Appendix: Largest supply drop between copper pads on a square grid

Statement and conventions

A conducting sheet with isotropic sheet resistance Rs feeds a load that draws a uniform current J per unit area. Hybrid-bonded copper pads of radius r0 form an infinite square array of spacing a. All belong to one supply net, and each holds its disc of the sheet at the supply potential. The drop u(r) is the pad potential minus the local sheet potential. Write

U = J Rs a²/(2π).

The largest drop, for r0/a → 0, is

u_max = U [ln(C a/r0) + π r0²/(2a²) + O(r0⁴/a⁴)],  C = 2√(2π)/Γ(1/4)² = 0.3814,  (1)

and it lies at the centre of each square of four pads. The logarithm is the leading result; the second term is the first correction for pad size.

For a = 9 µm and r0 = 1 µm, take a model grid with an assumed sheet resistance of 1 Ω per square and an assumed load of 5 A/mm². Then U = 0.0645 mV. The logarithm alone gives a drop of 0.0795 mV, and with the quadratic term the drop is 0.0807 mV. These voltages belong to the model grid.

Pad radius r0 is varied in the plot of the largest drop, with a = 9 µm, Rs = 1 Ω per square and J = 5 A/mm² held fixed. Both the logarithm alone and the form with the quadratic term fall as the pads grow. The two nearly coincide for small pads, and the quadratic term lifts the drop further above the logarithm as r0 increases.

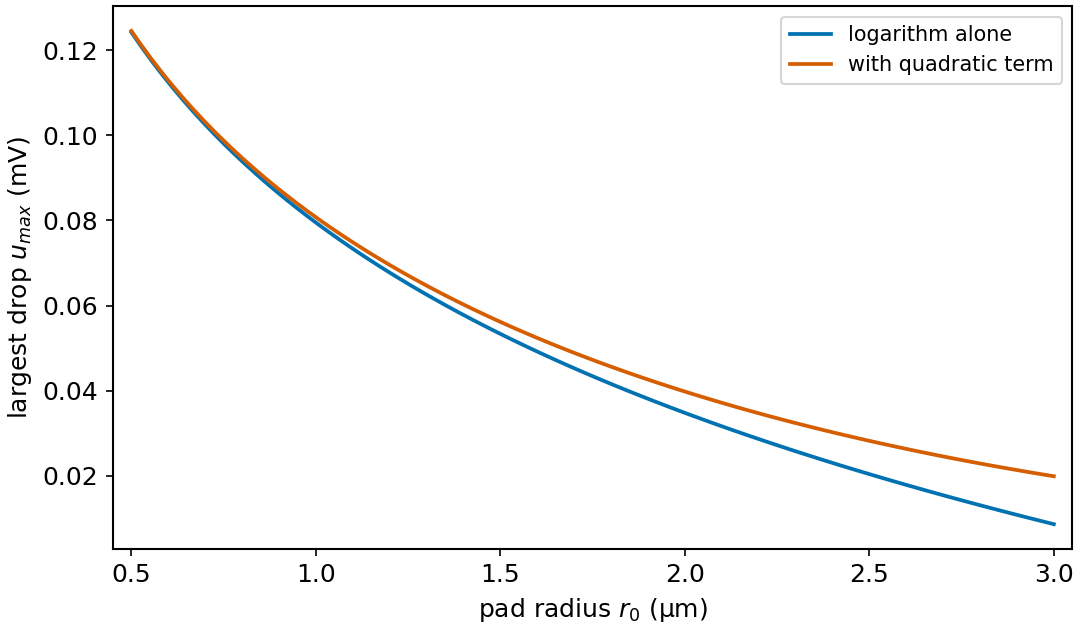

Reduction to one constant

The sheet current per unit width is ∇u/Rs. Its divergence is −J, because the load removes current. Outside the pads, therefore,

∇²u = −J Rs,  u = 0 on every pad rim.

Let Φ be a function with the period of the array that satisfies

∇²Φ = 2π Σ δ(r − R) − 2π/a²,  (2)

where R runs over the pad centres. The source and the background cancel over one cell, so Φ exists and is unique up to a constant. Near a pad centre, Φ − ln(r/a) + πr²/(2a²) is harmonic. It is unchanged by a quarter turn, so its expansion has a constant c followed by terms of order r⁴/a⁴ and higher:

Φ = ln(r/a) + c − πr²/(2a²) + O(r⁴/a⁴).  (3)

Let m be the mean of Φ on a rim. The difference w = u − U(Φ − m) is periodic and harmonic outside the pads. By the maximum principle, |w| is at most its largest rim value, which by (3) is O(U r0⁴/a⁴). With r_c the centre of a square of four pads, the drop there is

u(r_c) = U [ln(C a/r0) + πr0²/(2a²) + O(r0⁴/a⁴)],  ln C = Φ(r_c) − c.  (4)

Suppose r_c is the one maximum of Φ in a cell. Quarter-turn symmetry makes ∇u vanish at r_c. It also makes both second derivatives of Φ there equal to −π/a², half the Laplacian. As r0/a → 0, w and its derivatives near r_c tend to zero relative to U, so r_c is also the maximum of u. Each route below has to supply C and the maximum of Φ.

Route 1: summing rows of images

Put z = x + iy. A row of sinks at x = ja, with j any integer, has the potential ln|2 sin(πz/a)|. Pair the rows at y = na and y = −na, and subtract the constant 2πn from each pair. From

4 sin(θ − iη) sin(θ + iη) = 2[cosh(2η) − cos(2θ)]

with θ = πz/a and η = πn, the pair contributes

ln|1 − 2e^(−2πn) cos(2πz/a) + e^(−4πn)|.

These terms decrease geometrically, so their sum converges. Adding −πy²/a² provides the background in (2):

Φ = ln|2 sin(πz/a)| + Σ(n≥1) ln|1 − 2e^(−2πn) cos(2πz/a) + e^(−4πn)| − πy²/a².  (5)

The period in x is evident. For the period in y, set w₁ = e^(2πiz/a) and p = e^(−2π). Then

Φ = πy/a − πy²/a² + Σ(n≥0) ln|1 − pⁿw₁| + Σ(n≥1) ln|1 − pⁿ/w₁|.

The shift y → y + a replaces w₁ by p w₁. The first sum loses ln|1 − w₁| and the second gains ln|1 − 1/w₁|. Together they change by −ln|w₁| = 2πy/a. The two polynomial terms change by −2πy/a, so Φ is periodic.

At r_c, z = a(1 + i)/2 and w₁ = −e^(−π). Hence

Φ(r_c) = π/4 + 2 Σ(n≥1) ln(1 + e^(−(2n−1)π)).

Near z = 0, |2 sin(πz/a)| tends to 2πr/a, so

c = ln(2π) + 2 Σ(n≥1) ln(1 − e^(−2πn)).

Subtraction gives

C = (e^(π/4)/(2π)) Π(n≥1) [(1 + e^(−(2n−1)π))/(1 − e^(−2πn))]².  (6)

The classical values of the Weber and Dedekind functions at i are

Π(n≥1)(1 + e^(−(2n−1)π)) = 2^(1/4) e^(−π/24),
Π(n≥1)(1 − e^(−2πn)) = e^(π/12) Γ(1/4)/(2π^(3/4)).

In (6) the exponents add to π/4 − π/12 − π/6 = 0. What remains is

C = (1/(2π)) · √2 · 4π^(3/2)/Γ(1/4)² = 2√(2π)/Γ(1/4)².

For the maximum, note that at fixed y each row enters through

½ ln[2cosh(2π(y − na)/a) − 2cos(2πx/a)],

up to a constant. This increases strictly as x goes from 0 to a/2. The maximum along x is therefore at x = a/2. Equation (2) is symmetric under exchange of x and y, and so is Φ: the exchanged function can differ by a constant alone, which vanishes on x = y. The same argument along y gives y = a/2, the centre.

Route 2: lattice sums in reciprocal space

Choose Φ with zero cell average. Its Fourier series, read as a distribution, is

Φ(r) = −(1/(2π)) Σ′ e^(2πi(jx + ly)/a)/(j² + l²),  (7)

where j and l are integers and the prime omits j = l = 0. Average Φ with the normalised Gaussian e^(−r²/(4t))/(4πt), centred on the point of interest. Each term gains the factor e^(−ε(j² + l²)), with ε = 4π²t/a².

Define, for s > 1,

Z(s) = Σ′ (j² + l²)^(−s) = 4ζ(s)β(s),  β(s) = Σ(k≥0) (−1)^k (2k + 1)^(−s).

The second equality is Jacobi's two-square theorem. With β(1) = π/4, L = β′(1)/β(1) and Euler's constant γ,

Z(s) = π/(s − 1) + π(γ + L) + O(s − 1).  (8)

First take the pad. Poisson summation gives Σ′ e^(−τ(j² + l²)) = π/τ − 1 up to exponentially small terms as τ → 0. Integrate this sum over τ from ε to ∞, and write the integral as the limit s → 1 of the Mellin integral Γ(s)Z(s) minus its part below ε:

Σ′ e^(−ε(j² + l²))/(j² + l²) = lim [Γ(s)Z(s) − π ε^(s−1)/(s − 1)] + ε
= πL − π ln ε + ε,  (9)

again up to exponentially small terms. Here Γ(s) = 1 − γ(s − 1) + … has cancelled the γ in (8).

The Gaussian average of ln r is ½[ln(4t) − γ]. Since 4t/a² = ε/π², averaging (3) and using (7) and (9) gives, for ε → 0,

−L/2 + ½ ln ε = c + ½[ln ε − 2 ln π − γ],

so

c = −L/2 + ln π + γ/2.  (10)

Now take r_c, where the exponential in (7) equals (−1)^(j+l). Pairs with j + l even form a square lattice enlarged by √2, and their sum is 2^(−s)Z(s). For s → 1 the alternating sum therefore obeys

2^(1−s)Z(s) − Z(s) = (2^(1−s) − 1)Z(s) → −π ln 2.

The Gaussian-weighted alternating sum has the same limit as ε → 0, because the integrand of its Mellin integral stays bounded at τ → 0. Therefore Φ(r_c) = ½ ln 2.

Kummer's series for 0 < v < 1 is

ln Γ(v) = (½ − v)(γ + ln 2) + (1 − v) ln π − ½ ln sin(πv) + (1/π) Σ(n≥1) sin(2πnv) (ln n)/n.

At v = 1/4 the last sum equals −β′(1), which gives

L = γ + 2 ln 2 + 3 ln π − 4 ln Γ(1/4).

Insert this in (10):

c = −ln 2 − ½ ln π + 2 ln Γ(1/4),
ln C = ½ ln 2 − c = (3/2) ln 2 + ½ ln π − 2 ln Γ(1/4).

This is again C = 2√(2π)/Γ(1/4)².

For the maximum, write the inverse Laplacian as a time integral of the heat kernel:

Φ(r) = −2π ∫₀^∞ [k(x,t)k(y,t) − 1/a²] dt.

With Q = e^(−4π²t/a²), Jacobi's triple product gives

k(x,t) = (1/a) Π(n≥1) (1 − Q^(2n))(1 + 2Q^(2n−1) cos(2πx/a) + Q^(4n−2)).

Every factor is positive, and those containing x are smallest at x = a/2. The product k(x,t)k(y,t) is therefore smallest at r_c for every t > 0, and Φ is largest there.

What each route assumes

Both routes rest on the reduction: an infinite periodic array, a uniform isotropic sheet, a uniform steady load, equipotential circular pads and r0/a → 0. The pad size enters through (3) and (4), with the stated remainder.

Route 1 further assumes the potential of a single row of sinks and the convergence of the paired rows. These fix C as the product (6) and locate the maximum. The Weber and Dedekind values serve to turn that product into gamma functions.

Route 2 further assumes the Fourier representation, Poisson summation, Jacobi's two-square theorem and Kummer's series. Its location of the maximum uses the heat kernel and Jacobi's triple product. It uses neither the row potential nor the product (6).